The barrier for a cap-shaped electrochemical nucleus

Forming a droplet of metal on a foreign electrode releases free energy in proportion to the droplet's volume and costs free energy in proportion to its interfacial areas. The sum passes through a maximum as the droplet grows, and the height of that maximum is the nucleation barrier. We derive the barrier and the size of the critical droplet from the overpotential, the interfacial energies and the volume per atom.

1. Premises and conventions

The deposit forms by the reaction Mᶻ⁺ + z e⁻ → M, where z is the number of electrons transferred per deposited atom. The elementary charge e is positive. The premises are these.

(a) Temperature T, pressure, electrode potential E and the composition of the solution at the electrode are fixed and uniform. The solution and the electrode act as reservoirs of ions and electrons. The droplet is in electronic contact with the electrode and shares its potential.

(b) The substrate is flat, rigid, uniform and inert. It neither dissolves nor alloys with the deposit.

(c) The deposit is an incompressible, unstrained continuum with volume v per atom. A droplet of volume V holds n = V/v atoms, and n is treated as a continuous variable.

(d) Three interfacial free energies enter: γ between deposit and electrolyte, γ_s between substrate and electrolyte, and γ_i between substrate and deposit. Each is the reversible work per unit area under the conditions of (a). They are isotropic and independent of droplet size and of E over the range considered, and γ is positive.

(e) The droplet is a spherical cap. The contact line carries no energy of its own, and gravity is left out.

(f) Wetting is partial, which means that the ratio

w = (γ_s − γ_i)/γ   (1)

lies between −1 and 1.

Let E_eq be the equilibrium potential of the bulk metal M in the same solution. We define the overpotential as

η = E_eq − E,

so that η is positive when the electrode is more negative than E_eq. A reader who uses the signed overpotential E − E_eq should insert its magnitude for η. Throughout, η > 0.

2. The driving force per atom

Let μ_ion and μ_e be the electrochemical potentials of the ion in solution and of the electron in the electrode, and let μ_M be the chemical potential of the bulk metal at the ambient pressure. At E = E_eq the reaction is in equilibrium:

μ_ion + z μ_e(E_eq) = μ_M.

Take the solution as the reference of electric potential, so that μ_ion stays fixed by premise (a). An electron has charge −e, so lowering the electrode potential by η raises μ_e by eη. The neutral atom's μ_M is unchanged. Moving one atom from the reservoirs into bulk metal therefore changes the free energy by

μ_M − μ_ion − z μ_e(E) = −z e η.   (2)

For n atoms the change is −n z e η. It is convenient to write this as −gV, where

g = z e η/v   (3)

is the free energy released per unit volume of deposit.

3. Geometry of the cap

Let the cap have radius of curvature r and meet the substrate at an angle φ, measured through the deposit. For now φ is a free variable between 0 and π. Write c = cos φ.

Measure a coordinate y along the substrate normal, from the centre of the sphere toward the electrolyte. The substrate plane lies at y = rc and the top of the cap at y = r. The cap thus has height r(1 − c), and its base is a circle of radius a = r sin φ and area

B = π r² (1 − c²).   (4)

A ring on the curved surface at polar angle ψ from the top has circumference 2πr sin ψ and width r dψ. Integrating from ψ = 0 to φ gives the curved area

A = ∫ 2π r² sin ψ dψ = 2π r² (1 − c).   (5)

A slice at height y is a disc of area π(r² − y²). Integrating from y = rc to r gives the volume

V = ∫ π (r² − y²) dy = π r³ [(1 − c) − (1 − c³)/3] = (π r³/3)(2 − 3c + c³).

The cubic factorises as 2 − 3c + c³ = (2 + c)(1 − c)², so

V = (4π/3) r³ f,   with f = (2 + c)(1 − c)²/4.   (6)

The factor f is the volume of the cap divided by that of the full sphere of the same radius. Its derivative, needed below, is

df/dc = −3(1 − c²)/4.   (7)

4. The work of formation and the contact angle

Placing the cap on the bare electrode creates an area A of deposit–electrolyte interface. It also replaces an area B of substrate–electrolyte interface by substrate–deposit interface. With the bulk term of Section 2, the reversible work of formation is

ΔG = −gV + γA + (γ_i − γ_s)B.   (8)

Call the sum of the two interfacial terms S. Equations (1), (4) and (5) give

S = π γ r² [2(1 − c) − w(1 − c²)].   (9)

The cap has two degrees of freedom, its volume and its angle. We first find the best angle at fixed volume. The bulk term is then constant, so the task is to minimise S.

By (6), a fixed volume means that r³f is constant. Differentiating this condition and using (7),

dr/dc = −(r/3f) df/dc = r(1 + c)/[(2 + c)(1 − c)].

Now differentiate (9), including the change of r. The square bracket in (9) equals (1 − c)[2 − w(1 + c)], and its derivative with respect to c is −2(1 − wc). Hence

dS/dc = 2π γ r² {(1 + c)[2 − w(1 + c)] − (2 + c)(1 − wc)}/(2 + c).

The first product in the braces expands to 2 + 2c − w − 2wc − wc², and the second to 2 + c − 2wc − wc². Their difference is c − w, which leaves

dS/dc = 2π γ r² (c − w)/(2 + c).   (10)

This derivative is negative for c < w and positive for c > w. By premise (f) the value c = w is attainable, so S has its minimum there. The angle at the minimum is the contact angle θ:

cos θ = w = (γ_s − γ_i)/γ.   (11)

This is Young's equation. The volume does not appear in it, so the best cap has the same angle at every size.

Setting w = c = cos θ in (9) turns the square bracket into

2(1 − c) − c(1 − c²) = 2 − 3c + c³ = 4f.

The net interfacial term is therefore S = 4π γ r² f. It carries the same factor f as the volume, and (8) becomes

ΔG(r) = f(θ) [4π γ r² − (4π/3) g r³],   (12)

f(θ) = (2 + cos θ)(1 − cos θ)²/4.   (13)

The bracket in (12) is the work of forming a full sphere of radius r with the same γ and g.

5. The critical radius and the barrier

Differentiating (12) at fixed θ gives

dΔG/dr = 4π f r (2γ − g r).

The slope is positive for 0 < r < 2γ/g and negative for larger r. A droplet below this radius lowers its free energy by dissolving, and one above it does so by growing. The maximum between the two ranges defines the critical nucleus, whose quantities we mark with an asterisk. With (3),

r* = 2γ/g = 2γv/(z e η).   (14)

The factor f multiplies the whole of (12), so it cannot move the maximum: the critical radius of curvature does not depend on θ.

At r = r* the interfacial term is 16π γ³ f/g² and the bulk term is −32π γ³ f/(3g²). Their sum is 16π γ³ f/(3g²), and substituting (3) gives the barrier

ΔG* = 16π γ³ v² f(θ)/[3(z e η)²].   (15)

Any continuous sequence of caps that grows from zero volume to beyond the critical volume has to pass through the critical volume. At that volume, (10) shows that every angle other than θ costs more. Equation (15) is thus the lowest barrier over all such sequences, and it holds under premises (a) to (f).

The number of atoms in the critical nucleus follows from (6) and (14):

n* = (4π/3) r*³ f/v = 32π γ³ v² f(θ)/[3(z e η)³].   (16)

Comparing (15) with (16),

ΔG* = n* z e η/2.   (17)

The bulk term at the maximum is therefore −2ΔG*, and the interfacial term is 3ΔG*.

6. Consequences

Curvature sets the balance. From (6), dn/dr = 4π r² f/v. Dividing dΔG/dr by this gives the work of adding one atom:

dΔG/dn = 2γv/r − z e η.   (18)

The first term is the Laplace pressure 2γ/r times the atomic volume, which is the rise in chemical potential caused by the curved surface. The critical droplet is the one in which this rise equals the driving force z e η. Neither term contains a property of the substrate, which is why r* is the same for every θ.

Wetting sets the amount of material. The base radius a* = r* sin θ, the atom count and the barrier all depend on θ. From (7) and dc/dθ = −sin θ,

df/dθ = (3/4) sin³θ.

So f rises monotonically, from 0 as θ → 0, through 1/2 at θ = π/2, to 1 as θ → π. At given γ, v and z e η, a better-wetted substrate has a lower barrier, because fewer atoms are needed to build a surface of the critical curvature.

The slope of the barrier counts atoms. By premise (d), γ and θ do not vary with η, so ΔG* is proportional to 1/η² and n* to 1/η³. Doubling η divides the barrier by 4 and the atom count by 8. Differentiating (15) and using (17),

dΔG*/dη = −2ΔG*/η = −z e n*.   (19)

Solving (15) for the overpotential η_b that brings the barrier to a chosen value G_b gives

η_b = [16π γ³ v² f(θ)/(3G_b)]^(1/2)/(z e),   (20)

which is proportional to √f.

Each interface acts through its area. Suppose that a bath additive or a substrate treatment changes the interfacial energies at fixed η. By (11) it can change θ as well. Write (15) as ΔG* = (4π/3) r*² γ f, where r*² is proportional to γ², and differentiate with c = (γ_s − γ_i)/γ:

∂ΔG*/∂γ = (4π/3) r*² (3f − c df/dc) = 2π r*² (1 − c) = A*,

∂ΔG*/∂γ_i = −∂ΔG*/∂γ_s = −(4π/3) r*² df/dc = π r*² (1 − c²) = B*.

To first order in the changes, then,

δΔG* = A* δγ + B* (δγ_i − δγ_s).   (21)

Lowering the energy of either interface of the droplet lowers the barrier. Lowering the energy of the bare substrate against the electrolyte raises it.

7. Numerical illustration: a model of liquid Hg droplets on Pt

Consider liquid mercury deposited on a flat platinum electrode by the reaction Hg²⁺ + 2e⁻ → Hg, so that z = 2, at T = 300 K and η = 50 mV. We represent the system by a model that obeys premises (a) to (f), with three assumed parameters: γ = 0.4 J/m², γ_s − γ_i = 0.2 J/m² and v = 0.025 nm³. The results belong to this model and are not measured properties of Hg or Pt.

Equation (11) gives cos θ = 0.50, or θ = 60°, and (13) gives f = 0.156. The driving force is z e η = 0.100 eV per atom, or g = 6.41 × 10⁸ J/m³.

From (14), the critical radius of curvature is r* = 1.25 nm. The cap has a base radius of 1.08 nm and a height of 0.624 nm. Its curved area is A* = 4.90 nm² and its base area is B* = 3.67 nm². By (16) it holds n* = 50.9 atoms.

The three terms of (8) are as follows. The curved surface costs 12.22 eV. Covering the substrate releases 4.58 eV, and depositing the atoms releases 5.09 eV. The balance is the barrier of (15):

ΔG* = 2.55 eV = 98.5 kT,

where k is Boltzmann's constant. A full sphere at the same overpotential would need 16.3 eV. By (19), the barrier falls with rising overpotential at a local rate of 3.94 kT per millivolt.

To bring the barrier down to a chosen 50 kT, equation (20) requires η_b = 70.2 mV. The critical nucleus then holds 18.4 atoms.

The table repeats the calculation for other assumed contact angles, with γ and v unchanged. The columns a*, n* and ΔG*/kT refer to η = 50 mV, where r* = 1.25 nm in every row. The last column is the overpotential for a barrier of 50 kT.

θ (°)    f    a* (nm)    n*    ΔG*/kT    η_b (mV)
45    0.0581    0.883    18.9    36.6    42.8
60    0.156    1.08    50.9    98.5    70.2
90    0.500    1.25    163    315    126
120    0.844    1.08    275    532    163

Between the first and last rows, at the same critical curvature, the model's barrier and atom count grow by a factor of 14.5. The overpotential needed to reach the chosen barrier grows by the square root of that factor, 3.81.

The radius of curvature r is varied in the figure, which shows the work of formation (12) for the four contact angles of the table at η = 50 mV and T = 300 K, with γ and v unchanged. Every curve peaks at the same r* = 1.25 nm, because f(θ) only scales the curve. The height of the peak is the barrier, which rises from 36.6 kT at θ = 45° to 532 kT at θ = 120°.

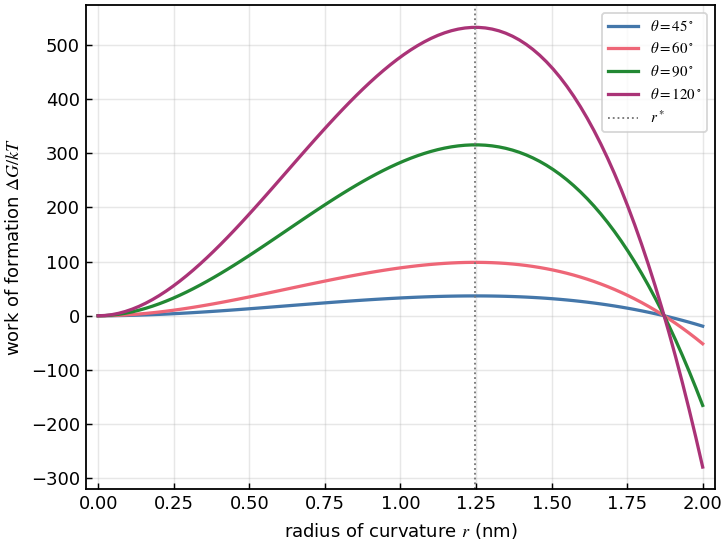

